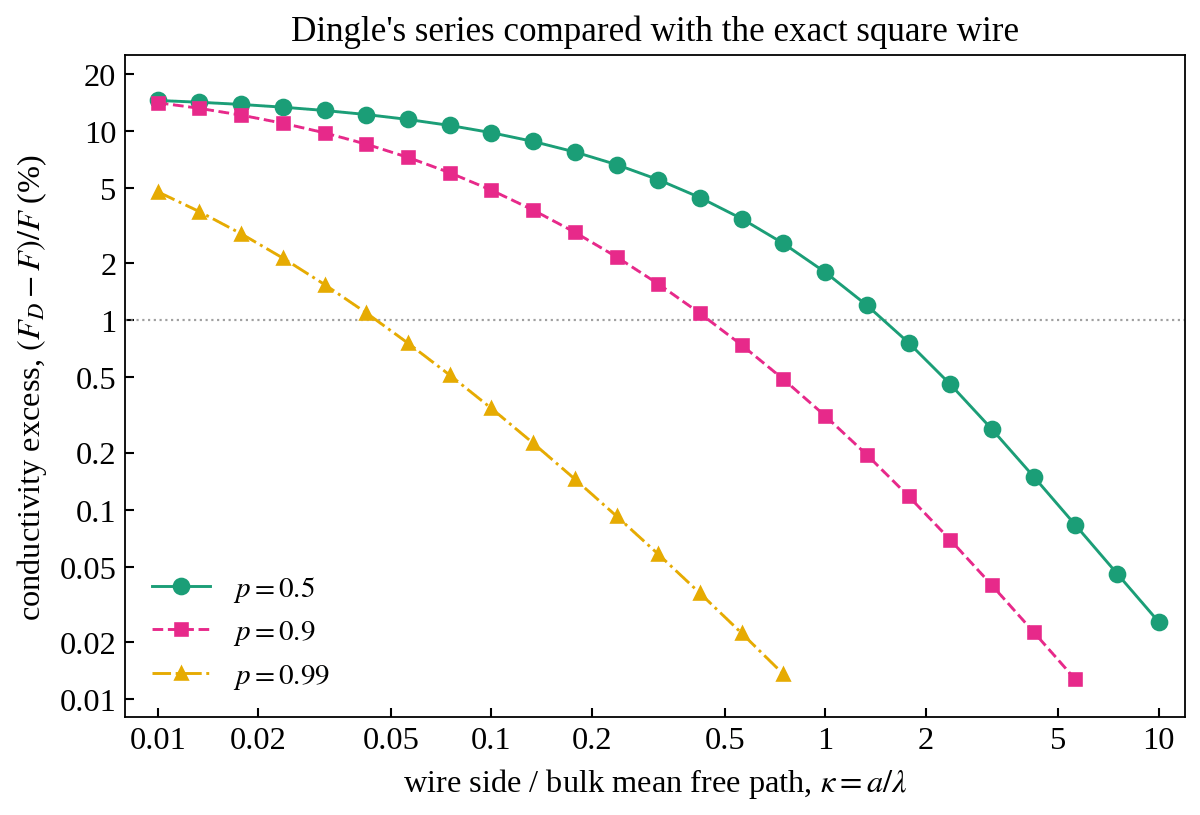

On a logarithmic $\kappa$ axis, equal horizontal distances are equal ratios. Measuring the distance between two curves can therefore give you a third that was never drawn.

Each curve shows by how much Dingle's series ($F_D$) exceeds the exact Boltzmann conductivity ($F$) of a square wire whose walls reflect specularly with a constant probability $p$. Suppose you need the width at which the excess is 1% for $p=0.98$.

**1. Measure the shift.** Follow the dotted line from the yellow curve to the magenta one and read $\kappa$ at both crossings. They lie about a decade apart. Repeat near 5%, and the shift is again about a decade. Between these curves $1-p$ also changes tenfold, from 0.01 to 0.1.

**2. Find the variable behind it.** An electron makes about $1/(1-p)$ wall hits before one is diffuse, so it travels a distance of order $a/(1-p)$. Bulk scattering interrupts it after about $\lambda$. The ratio of these lengths is

$$\frac{a/(1-p)}{\lambda}=\frac{\kappa}{1-p}.$$

When $p$ is close to 1 and the wire is thin, this ratio largely fixes the excess.

**3. Construct the missing point.** Going from $p=0.99$ to $p=0.98$ doubles $1-p$, so double your yellow crossing. You should get $\kappa\approx0.09$: the series is 1% too high when the wire's side is about an eleventh of the mean free path.

**4. Check the range.** Near the bottom, compare yellow at $\kappa\approx0.56$ with magenta at the same height. The shift is now only about 7.5-fold. Magenta has entered $\kappa>1$, where bulk scattering usually comes before a second wall hit, and counting many hits no longer describes the path. The teal curve breaks the scaling even in thin wires. At 10%, teal lies at $\kappa\approx0.09$ and magenta at $\kappa\approx0.03$: a threefold shift, although $1-p$ differs fivefold. Both points are far below $\kappa=1$, so the cause is different: at $p=0.5$ a diffuse hit comes after about two collisions, too few for the scaling.